# Thermal resistance of a transistor on buried oxide

Dear colleague,

Your fully depleted film is 7 nm thick and lies on 25 nm of oxide. I take a channel width $W$ of 1000 nm and a dissipated power $P$ of 5 × 10⁻⁴ W. The material parameters are assumed, so the numbers belong to a model silicon film: bulk conductivity $k_b$ = 150 W/(m K), oxide conductivity $k_{ox}$ = 1.4 W/(m K), and a single phonon mean free path $\Lambda$ = 40 nm.

## Wrong attempt

**This attempt reaches a wrong answer.**

1. Heat enters along the line $x=0$ and spreads both ways in a long film. It leaves vertically through the oxide to a substrate at fixed temperature. The top is insulated, and the temperature rise $\theta$ is uniform across the film thickness $t_s$. With oxide thickness $t_b$ and local Fourier conduction,
$$k_s t_s\,\theta''=\frac{k_{ox}}{t_b}\,\theta\qquad(x\neq0).$$
2. The decaying solution is $\theta=\theta_0e^{-|x|/\lambda}$ with $\lambda=\sqrt{k_st_st_b/k_{ox}}$. Half the power flows each way, so $P=2k_st_sW\theta_0/\lambda$ and
$$R_{th}=\frac{\theta_0}{P}=\frac{\lambda}{2k_st_sW}=\frac{1}{2W}\sqrt{\frac{t_b}{k_{ox}k_st_s}}.$$
3. The film is silicon, so $k_s=k_b$.

This gives $R_{th}$ = 6.52 × 10⁴ K/W and a peak rise of 32.6 K, **both wrong**.

## The symptom

Let $\mu$ be the cosine of a phonon's angle to the film normal. From mid-film, the distance to a surface is $t_s/(2|\mu|)$. It is shorter than $\Lambda$ for a fraction $1-t_s/(2\Lambda)$ of all directions, here 91.2 %. Bulk conductivity leaves out these surface encounters.

## The faulty line

Line 3 is at fault. Lines 1 and 2 hold for any uniform $k_s$.

## Mended derivation

Assume isotropic phonons and surfaces that scatter diffusely, erasing the in-plane drift. Let $g$ be the drift relative to its bulk value in the same uniform in-plane gradient. For phonons leaving the surface $z=0$,
$$\mu\frac{dg}{dz}=\frac{1-g}{\Lambda},\quad g(0)=0\;\Rightarrow\; g=1-e^{-z/(\Lambda\mu)}.$$
The other surface contributes equally by symmetry. Average $g$ over the thickness, weight it by $1-\mu^2$ for in-plane heat flow, and divide by the bulk integral $\int_0^1(1-\mu^2)\,d\mu=2/3$. With $\delta=t_s/\Lambda$,
$$\frac{k_s}{k_b}=\frac32\int_0^1(1-\mu^2)\left[1-\frac{\mu}{\delta}\left(1-e^{-\delta/\mu}\right)\right]d\mu .$$

The ratio is 0.298, so $k_s$ = 44.7 W/(m K). Line 2 then gives $\lambda$ = 74.8 nm and

$$R_{th}=\frac{1}{2W}\sqrt{\frac{t_b}{k_{ox}k_st_s}},$$

which is **1.19 × 10⁵ K/W**, with a peak rise of 59.7 K.

Over one $\Lambda$ the gradient in this solution falls to 0.586 of its value. Using the uniform-gradient $k_s$ locally is therefore a premise of the model.

## Size of the error

Since $R_{th}\propto k_s^{-1/2}$, the wrong resistance is $\sqrt{k_s/k_b}$ times the mended one. It is too low by 45.4 %, and at your power the peak temperature is underestimated by 27.1 K.

Film thickness $t_s$ is varied in the plot of $R_{th}$, with $t_b$ = 25 nm, $W$ = 1000 nm, $\Lambda$ = 40 nm, $k_b$ = 150 W/(m K) and $k_{ox}$ = 1.4 W/(m K) held fixed. The wrong curve lies below the mended one throughout, and the two draw apart as the film gets thinner.

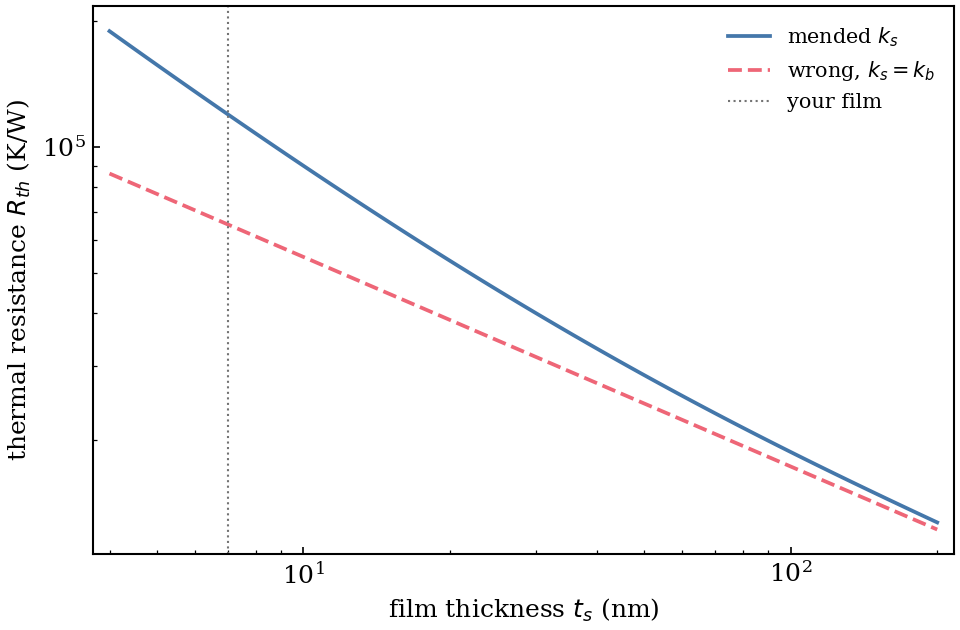

